## Worked problem: image rejection of a Weaver receiver with an imperfect second LO

### Statement

A model Weaver receiver converts a wanted tone at $f_w=$ 2.4 GHz in two steps. The first quadrature LO runs at $f_1=$ 2.2 GHz, the second at $f_2=$ 190 MHz. An image tone lies at $f_m=2f_1-f_w$. The input amplitudes are $A_w=$ 0.1 mV for the wanted tone and $A_m=$ 3 mV for the image.

The following premises hold.

- Each mixer is an ideal multiplier: its output voltage is its input voltage times a dimensionless LO waveform.
- The first LO supplies $\cos\omega_1t$ to path I and $\sin\omega_1t$ to path Q, without error. The second LO supplies $\cos\omega_2t$ to path I and $a\sin(\omega_2t+p)$ to path Q.
- The filters after each mixing step pass the difference frequency with unit gain and remove the sum frequency. They are identical in both paths.
- The output is path I minus path Q. No other input tones are present.

The sine waveform of the second LO is larger than the cosine waveform by 0.2 dB and arrives late by $\tau=$ 20 ps.

The image rejection ratio (IRR) is the power gain from the wanted input to the output, divided by the power gain from the image input to the output, with each tone applied alone.

1. Derive the IRR in terms of $a$ and $p$, and its leading form for small errors.
2. Find the IRR and both output amplitudes.
3. The wanted output power must exceed the image output power by 15 dB. Can this be reached by correcting the phase error alone, or the gain error alone?
4. The gain error is trimmed to 0.05 dB. What is the largest permitted delay of the sine waveform?

### Solution

**1. Derivation.** Let $\omega_A=\omega_w-\omega_1=\omega_1-\omega_m$ be the first intermediate frequency and $\omega_B=\omega_A-\omega_2$ the second. Here

$$f_A=200\ \mathrm{MHz},\qquad f_B=10\ \mathrm{MHz},\qquad f_m=2\ \mathrm{GHz}.$$

Write the wanted input as $A_w\cos(\omega_wt+\phi_w)$ and the image input as $A_m\cos(\omega_mt+\phi_m)$. After the first mixers and filters, the wanted tone gives

$$I_w=\frac{A_w}{2}\cos(\omega_At+\phi_w),\qquad Q_w=-\frac{A_w}{2}\sin(\omega_At+\phi_w).$$

The image lies below the first LO, so its difference frequency $\omega_m-\omega_1=-\omega_A$ is negative. This reverses the sign of the sine term:

$$I_m=\frac{A_m}{2}\cos(\omega_At-\phi_m),\qquad Q_m=+\frac{A_m}{2}\sin(\omega_At-\phi_m).$$

The second step multiplies the I signals by $\cos\omega_2t$ and the Q signals by $a\sin(\omega_2t+p)$. The difference-frequency part of $\sin\alpha\,\sin\beta$ is $\tfrac12\cos(\alpha-\beta)$. With $\theta_w=\omega_Bt+\phi_w$ and $\theta_m=\omega_Bt-\phi_m$, path I minus path Q is therefore

$$y_w=\frac{A_w}{4}\left[\cos\theta_w+a\cos(\theta_w-p)\right],$$

$$y_m=\frac{A_m}{4}\left[\cos\theta_m-a\cos(\theta_m-p)\right].$$

The wanted contributions add, while the image contributions subtract. Adding the two phasors in each bracket gives the output amplitudes

$$B_w=\frac{A_w}{4}\sqrt{1+2a\cos p+a^2},\qquad B_m=\frac{A_m}{4}\sqrt{1-2a\cos p+a^2}.$$

Both outputs have the frequency $\omega_B$ and feed the same load, so the ratio of power gains is

$$\mathrm{IRR}=\frac{(B_w/A_w)^2}{(B_m/A_m)^2}=\frac{1+2a\cos p+a^2}{1-2a\cos p+a^2}.$$

The identity $\cos p=1-2\sin^2(p/2)$ turns this into

$$\mathrm{IRR}=\frac{(1+a)^2-X}{(a-1)^2+X},\qquad X=4a\sin^2\frac p2.$$

As $a\to1$ and $p\to0$, the numerator tends to 4 and $X$ tends to $p^2$ to leading order. Hence, with $p$ in radians,

$$\mathrm{IRR}\simeq\frac{4}{(a-1)^2+p^2}.$$

**2. Numerical values.** The gain error is an amplitude ratio, so

$$a=10^{0.2/20}=1.0233.$$

A delay $\tau$ replaces $\sin\omega_2t$ by $\sin(\omega_2t-\omega_2\tau)$, which gives

$$p=-2\pi f_2\tau=-2\pi\,(190\ \mathrm{MHz})(20\ \mathrm{ps})=−0.0239\ \mathrm{rad},$$

or −1.37 degrees. The full formula yields

$$\mathrm{IRR}=\frac{4.093}{0.001126}=3635,$$

which is $10\log_{10}(\mathrm{IRR})=$ 35.6 dB. The small-error form gives 35.6 dB. The output amplitudes are

$$B_w=\frac{0.1\ \mathrm{mV}}{4}\sqrt{4.093}=0.0506\ \mathrm{mV},$$

$$B_m=\frac{3\ \mathrm{mV}}{4}\sqrt{0.001126}=0.0252\ \mathrm{mV}.$$

The wanted output power exceeds the image output power by $20\log_{10}(B_w/B_m)=$ 6.06 dB. This is below the required 15 dB.

**3. Correcting one error.** The output power ratio is $(A_w/A_m)^2\,\mathrm{IRR}$. The requirement therefore sets the minimum

$$R=10^{15/10}\left(\frac{3\ \mathrm{mV}}{0.1\ \mathrm{mV}}\right)^2=2.846 × 10⁴,$$

or 44.5 dB.

At fixed $a$, the IRR falls as $X$ grows. Its largest value thus occurs at $p=0$:

$$\mathrm{IRR}_{p=0}=\left(\frac{1+a}{a-1}\right)^2=7545,$$

or 38.8 dB. This is less than $R$, so correcting the phase alone does not suffice.

At fixed $p$, divide the numerator and denominator of the IRR by $a$ and set $S=a+1/a$:

$$\mathrm{IRR}=\frac{S+2\cos p}{S-2\cos p}.$$

For $\cos p>0$ this falls as $S$ grows. Since $S\ge2$, with equality at $a=1$, the largest value is

$$\mathrm{IRR}_{a=1}=\frac{1+\cos p}{1-\cos p}=\cot^2\frac p2=7016,$$

or 38.5 dB. This too is less than $R$, so correcting the gain alone does not suffice. Both errors must be reduced.

**4. Permitted delay.** The trimmed gain ratio is $a'=10^{0.05/20}=$ 1.0058. Setting the IRR equal to $R$ and solving for $X$ gives

$$4a'\sin^2\frac{p_{\max}}2=\frac{(1+a')^2-R(a'-1)^2}{1+R}.$$

The right side is positive for these data, so a nonzero phase error is permitted:

$$p_{\max}=2\arcsin\sqrt{\frac{(1+a')^2-R(a'-1)^2}{4a'(1+R)}}=0.0104\ \mathrm{rad}.$$

The corresponding delay is

$$\tau_{\max}=\frac{p_{\max}}{2\pi f_2}=\frac{0.0104}{2\pi\,(190\ \mathrm{MHz})}=8.68\ \mathrm{ps}.$$

The delay $\tau$ is varied in the plot of the full IRR, with $f_2$ fixed at 190 MHz and gain errors of 0.2 dB, 0.05 dB and zero. The curve for 0.05 dB falls through the required 44.5 dB at $\tau_{\max}$, while the curve for 0.2 dB lies below this level at every delay shown. Even without gain error, the IRR at the original delay of 20 ps is too low.

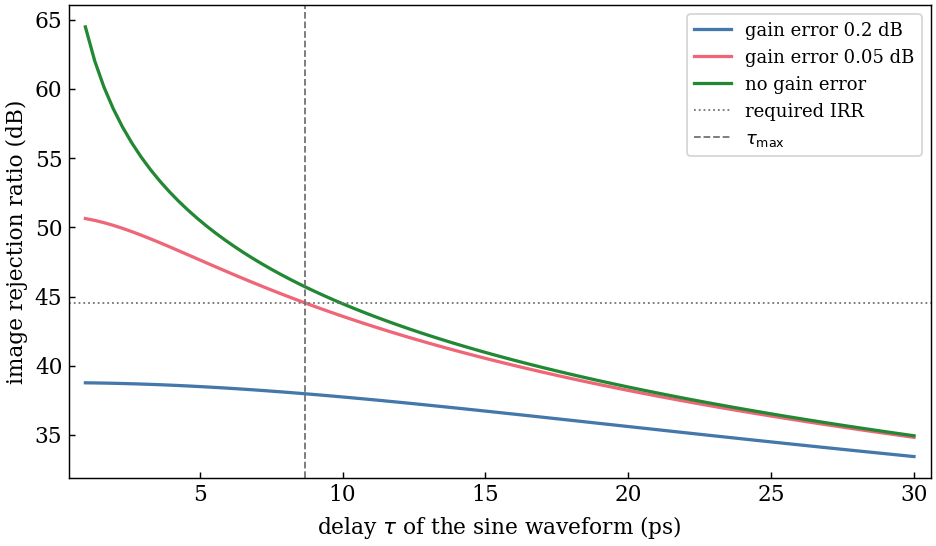

**Result.** The untrimmed receiver has an IRR of 35.6 dB. With the gain error trimmed to 0.05 dB, the required output ratio is met for delays up to $\tau_{\max}=$ 8.68 ps.